An oxide scale on hot metal thickens when oxygen ions move inward, metal ions move outward, or both. Take a thin, compact M₂O₃ layer with one inert marker at the metal and another at the gas surface, then let it grow. How much of the oxide first enclosed by the markers is still between them when the scale is five times as thick?

The curves come from a one-dimensional transport model with chosen ion mobilities, not from a measured scale. The markers move with the surrounding oxide.

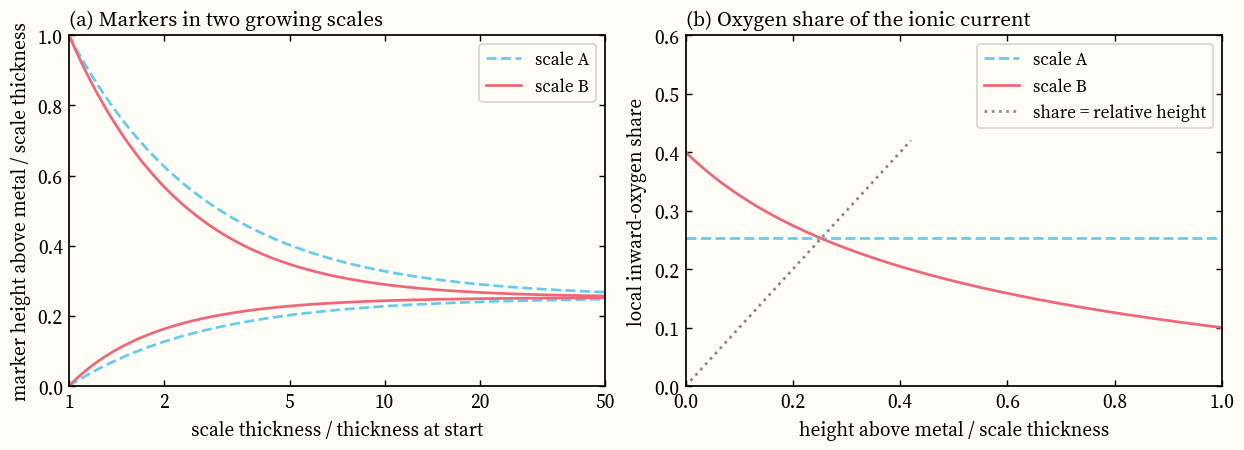

In panel (a), go up from 5 on the horizontal axis to the two solid curves of scale B. I read the upper marker at 0.35 and the lower at 0.23, each to about ±0.01. These heights are fractions of the current thickness, so the gap must be multiplied by 5 to express it in starting thicknesses:

$$
L = 5\,(0.35-0.23) = 0.60 .
$$

Independent reading errors give the gap an uncertainty of $\sqrt2\times0.01\approx0.014$, hence

$$
L = 0.60\pm0.07 .
$$

**About 40% of the oxide between the markers has gone**, although the scale as a whole has grown fivefold. Repeat the reading on the dashed pair: within the same error, scale A has kept its entire original layer.

Panel (b) explains the loss. The vertical axis gives oxygen's share of the ionic charge current, and the total ionic current is the same at every height. At the start, the markers sit at the two ends of the solid curve. More oxygen leaves through the lower marker plane than enters through the upper one. Metal has the opposite shares, so more of it leaves at the top than enters at the bottom. Both elements are drained in the oxide's own proportions, and the layer thins without changing composition.

The difference between the curve's two end values is the initial loss per unit of scale thickening. Held constant over the four units of growth considered here, it would have consumed the layer completely. Some survives because the markers move towards the same relative height, where their local oxygen shares become nearly equal.

This makes the moment of measurement important. At the right edge of panel (a), the markers in both scales have almost settled at the same level, so one marker's position there barely distinguishes A from B. The gap is no help at that point either: multiplying its ±0.014 reading error by 50 gives ±0.7 starting thicknesses. At fivefold growth, the pair still separates the two cases clearly.

The estimate equates lost thickness with lost oxide, which requires the scale to close up as material leaves. If pores opened instead, the spacing would no longer measure the remaining oxide, and the marker tracks themselves could change.